Question: Why does GW double the U² term in the gap of the Hubbard dimer?

I model a neutral pair of donors in a semiconductor by two electrons on two identical sites, with hopping t > 0 and on-site repulsion U > 0:

H = −t ∑_σ (c†_1σ c_2σ + c†_2σ c_1σ) + U ∑_i n_i↑ n_i↓.

The gap is Δ = E₃ + E₁ − 2E₂, where E_N is the lowest energy with N electrons. Diagonalising H gives me 2t + U²/(8t) + …, but GW gives 2t + U²/(4t) + …. Is the factor of two real, and does the self-screening correction remove it? I would like to see this derived in two independent ways, with the assumptions of each.

Answer

The factor is real: in GW the propagating electron is screened by a polarisation that contains its own transition. Both routes below give

Exact: Δ = √(16t² + U²) − 2t = 2t + U²/(8t) + O(U⁴),
GW: Δ = 2t + U²/(4t) − 3U³/(16t²) + O(U⁴),
Corrected GW: Δ = 2t + U²/(8t) − 3U³/(64t²) + O(U⁴).

Set ħ = 1. The bonding orbital φ_b = (1, 1)/√2 has hopping energy −t, and the antibonding orbital φ_a = (1, −1)/√2 has +t. Their annihilation operators are b_σ and a_σ. GW is built on the spin-independent interaction v_ij = Uδ_ij. Its same-spin part adds nothing to H, because n_iσ(n_iσ − 1) = 0.

Route 1: Green's functions

With one electron per site, the Hartree potential is U and the exchange potential is −U/2. Measure frequencies from their sum, z = ω − U/2, which puts the chemical potential at z = 0. The time-ordered Hartree–Fock propagators are, with η → 0⁺,

G⁰_b = 1/(z + t − iη), G⁰_a = 1/(z − t + iη).

Let Σ denote the correlation part of the self-energy. Parity makes it diagonal in b and a.

Step 1. The gap for a one-pole self-energy.

Suppose that, with positive R and h,

Σ_b = R/(z − t − h), Σ_a = R/(z + t + h). (1)

The Dyson equation for b is (z + t)(z − t − h) = R, with roots z = h/2 ± √((t + h/2)² + R). The roots for a are their negatives. The highest pole below zero is the lower b root, and the lowest pole above zero is its mirror image. Hence

Δ = √((2t + h)² + 4R) − h. (2)

Step 2. The exact self-energy from sum rules.

Take the ground state to be a singlet of even parity, so that ⟨n_iσ⟩ = 1/2. Removing b↑ from it leads to a single state, b↓, of energy −t. Adding b↑ also leads to a single state, b↑a↑a↓. Its energy is U + t, since three electrons on two sites doubly occupy one of them.

In the Lehmann representation G_b therefore has two poles, at ω = E₂ + t and ω = U + t − E₂. Their sum does not contain E₂ and equals 2t in the variable z.

At large z, G_b = 1/z + M₁/z² + M₂/z³ + …. The moments are the anticommutator averages M₁ = ⟨[L, b†↑]₊⟩ and M₂ = ⟨[L, L†]₊⟩, where, with N the number operator,

L = [b↑, H − UN/2] = −t b↑ + U d, d = ∑_i (n_i↓ − 1/2) c_i↑/√2.

Since ⟨[d, b†↑]₊⟩ = 0 and [d, d†]₊ = 1/4, we have M₁ = −t and M₂ − M₁² = U²/4. A two-pole function with these moments has the form

G_b = 1/(z + t − (U²/4)/(z − z₀)).

Its poles add up to z₀ − t, so z₀ = 3t. The same argument for a gives M₁ = t, a pole sum of −2t and z₀ = −3t. The exact self-energy is thus (1) with h = 2t and R = U²/4, and (2) gives Δ = √(16t² + U²) − 2t.

Step 3. GW with s spin channels in the screening.

The bubble P = −iG⁰G⁰ of one spin contains the transition between b and a. The product φ_b(i)φ_a(i) equals u_i/√2 with u = (1, −1)/√2, so this bubble is p(ν)u_i u_j with

p(ν) = (1/2)[1/(ν − 2t + iη) − 1/(ν + 2t − iη)] = 2t/(ν² − 4t²).

Let s such bubbles screen; GW has s = 2. The equation W = v + vPW leaves the symmetric channel unscreened and gives, along u,

W = U/(1 − sUp) = U + 2stU²/(ν² − h²), h² = 4t² + 2stU. (3)

The constant U produces the exchange potential already counted. The remainder is

W_c = (stU²/h)[1/(ν − h + iη) − 1/(ν + h − iη)].

The overlap ∑_i φ_n(i)φ_m(i)u_i is 1/√2 for n ≠ m and zero for n = m. In Σ = iG⁰W_c an external b therefore meets an internal a:

Σ_b(z) = (i/2) ∫ (dν/2π) G⁰_a(z + ν) W_c(ν).

Closing the contour in the upper half plane picks up the pole at ν = −h. For Σ_a, close it in the lower half plane around ν = h. The result is (1) with

R = stU²/(2h). (4)

To expand the gap, use Δ = 2t + 2R/(2t + h) + O(U⁴) from (2) and h = 2t + sU/2 + O(U²) from (3):

Δ = 2t + sU²/(8t) − 3s²U³/(64t²) + O(U⁴). (5)

For s = 2 this is your GW result.

Step 4. The self-screening correction.

Write G⁰ as a sum over spin-orbitals. The correction pairs each term in Σ = iG⁰W with its own W, built from a G⁰ that lacks that spin-orbital. The spin-σ bubble needs both bσ and aσ, so deleting either one removes it, while the opposite-spin bubble stays. Thus s = 1, and (5) has the exact second-order term U²/(8t).

Step 5. Two vertex corrections with the same second order.

The first is second-order exchange (SOX). At second order an external bσ couples to two particles aσ, aσ′ and a hole bσ′, with the pole at z = 3t. The matrix element is K = U ∑_i φ_b(i)²φ_a(i)² = U/2. The direct diagram gives K²/(z − 3t) for each of the two values of σ′.

The exchange diagram swaps the two particles. It requires σ′ = σ, has the same matrix element and has the opposite sign, because it has no closed fermion loop. It adds −(U²/4)/(z − 3t) to Σ_b and, likewise, −(U²/4)/(z + 3t) to Σ_a. Evaluated at z = −t and z = t, these terms change the gap by −U²/(8t), which turns U²/(4t) into U²/(8t).

The second is the exchange kernel. For two electrons in one spatial orbital the exchange energy is minus half the Hartree energy, so its second derivative with respect to the density is f_x = −v/2. Take the full bubble P⁰ = 2p, the vertex Γ = 1/(1 − f_x P⁰), the polarisation P = P⁰Γ and the self-energy iG⁰WΓ. Along u,

WΓ = U/(1 − (U + f_x)P⁰) = U/(1 − Up).

This is (3) with s = 1, so the kernel reproduces corrected GW at every U. The factor Γ in the self-energy is needed: W alone equals U + 2U²p/(1 − Up), which retains the doubled second-order term.

Route 2: total energies and oscillators

This route uses no propagators. Let N_σ count the electrons of spin σ, and define their charge imbalance

D_σ = n_1σ − n_2σ = a†_σ b_σ + b†_σ a_σ.

The site occupations are (N_σ ± D_σ)/2, so

H = t ∑_σ (a†_σ a_σ − b†_σ b_σ) + (U/2)(N↑N↓ + D↑D↓). (6)

For N_σ = 1, D_σ swaps b and a. For N_σ = 0 or 2 it vanishes. By spin symmetry we can fix N↓ = 1 and obtain E₁, E₂ and E₃ from N↑ = 0, 1 and 2. Terms linear in N↑ cancel in Δ.

Step 1. Diagonalisation.

For N↑ = 0 and 2 the term D↑D↓ drops out, leaving E₁ = −t and E₃ = U − t.

For N↑ = 1, label states by the orbitals of the ↑ and ↓ electrons. The states |b, b⟩ and |a, a⟩ have energies U/2 − 2t and U/2 + 2t and are coupled by U/2. Their lower eigenvalue is

E₂ = U/2 − √(4t² + U²/4).

It is negative and therefore lies below the eigenvalues 0 and U of the remaining pair |b, a⟩, |a, b⟩. The exact gap follows:

Δ = √(16t² + U²) − 2t.

The excess over 2t arises because the joint excitation of both electrons lowers E₂, whereas emptying or filling the ↑ orbitals blocks that excitation.

Step 2. The screening medium as an oscillator.

The same-spin part of v adds to (6), for each spin,

(U/4)(D_σ² + N_σ² − 2N_σ). (7)

This vanishes because D_σ² = N_σ(2 − N_σ). With it included, the D-dependent interaction reads (U/4)(D↑ + D↓)².

The random-phase approximation replaces each transition operator a†_σ b_σ by a boson creation operator B†_σ of energy 2t. With s spin channels the medium is

H_m = 2t ∑_σ B†_σ B_σ + (U/4)X², X = ∑_σ (B_σ + B†_σ).

Introduce B = ∑_σ B_σ/√s, the coordinate x = (B + B†)/√2 and its conjugate momentum y. Then X = √(2s) x. For s = 2 the difference of the two bosons does not appear in X and decouples. Up to a constant, the coupled mode has

H_m = t y² + (t + sU/2)x².

This oscillator has frequency h = √(4t² + 2stU) and ground-state variance ⟨x²⟩ = t/h. Between its ground state and its one-quantum state,

|⟨1|X|0⟩|² = 2st/h.

Step 3. The ↑ electrons in the medium.

Keep the ↑ electrons as fermions and couple them to the medium through the cross term (U/2)D↑X of (U/4)(D↑ + X)². Their interaction with themselves is (7), which is zero. Allow at most one oscillator quantum, drop the terms linear in N↑, and measure energies from the ground state of the medium.

For N↑ = 0 and 2 both the hopping energy and D↑ vanish, so the energy is zero. For N↑ = 1, the state with the electron in b and no quantum has energy −t. The state with the electron in a and one quantum has energy t + h. Their coupling g obeys

g² = (U/2)² · 2st/h = stU²/(2h).

The lower eigenvalue is E = h/2 − √((t + h/2)² + g²), and the gap is

Δ = −2E = √((2t + h)² + 4g²) − h. (8)

Through third order in U, Δ − 2t = 2g²/(2t + h). Here g² = (sU²/4)(1 − sU/(4t) + …) and 2t + h = 4t(1 + sU/(8t) + …), so

Δ = 2t + sU²/(8t) − 3s²U³/(64t²) + O(U⁴).

Step 4. The double counting.

At second order each spin channel of the medium lowers the two-electron energy by (U/2)²/(4t) and so adds U²/(8t) to the gap. The ↓ channel represents the joint excitation found in Step 1. The ↑ channel promotes the single ↑ electron twice, once as a fermion and once as a boson. The Pauli principle forbids this, since (a†↑b↑)² = 0.

Keeping both channels gives the GW term U²/(4t). Deleting the ↑ channel gives s = 1 and U²/(8t). Antisymmetrising the amplitude has the same effect at this order, because the same-spin element becomes U/2 − U/2 = 0.

The cubic term that survives for s = 1 comes from the ↓ electron. Its D↓² is a constant, but the boson replacement X² is not, and it raises h above 2t. Removing that term from H_m gives h = 2t and g = U/2, and (8) becomes the exact gap at every U.

Numbers for a model donor pair

Assume t = 10 meV and the three values of U below. These are model parameters, and the gaps belong to the model. The closed formulas give the following values of Δ − 2t.

U = 2 meV: exact 0.0500 meV, GW 0.0870 meV, corrected 0.0465 meV.
U = 10 meV: exact 1.23 meV, GW 1.44 meV, corrected 0.908 meV.
U = 20 meV: exact 4.72 meV, GW 4.07 meV, corrected 2.85 meV.

The correction reduces the error in the first case and increases it in the other two. The two errors have equal size at U/t = 0.87. A correct U² coefficient therefore does not imply a better gap at larger U.

GW and corrected GW are compared with the exact result in the figure, which shows their Δ − 2t divided by the exact value as a function of U at t = 10 meV. As U → 0 the GW ratio tends to 2 and the corrected ratio to 1, and both fall as U grows. At U = 8.7 meV they lie equally far above and below 1; beyond this point GW is the closer of the two, although it too falls below the exact value before U reaches 20 meV.

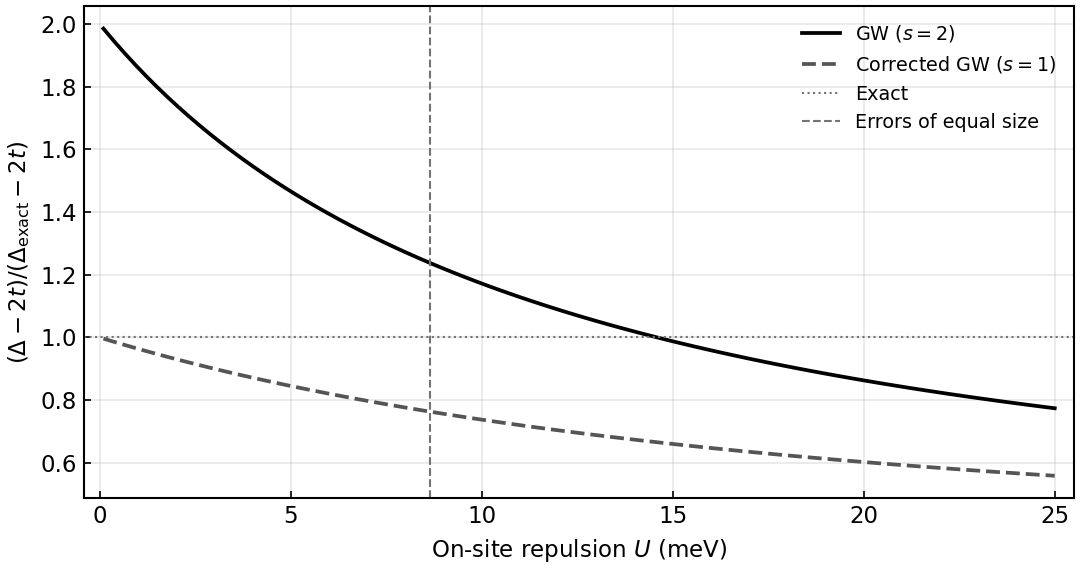

What each route assumes

Both routes assume two identical sites with one orbital each, an on-site interaction, two electrons and zero temperature. Both give the approximate theory a spin-independent v, whose same-spin part is the source of the extra U²/(8t). The series are expansions in U/t at fixed t.

Route 1 assumes an even singlet ground state for the sum rules. It evaluates G⁰, P and W once, from Hartree–Fock levels, and solves the Dyson equation without linearising it. Its SOX diagram contains two bare interactions, and its kernel is static and spin-independent.

Route 2 obtains the ground state by diagonalisation, which confirms the symmetry that Route 1 assumes. It represents screening by harmonic bosons and keeps at most one quantum. Reaching a two-quantum state and returning takes four couplings, so this truncation leaves the terms through U³ unchanged. That this oscillator model represents one-shot GW is a premise of Route 2. The comparison with Route 1 proves it for the gap: h is the same and g² = R, so (8) and (2) coincide at every U.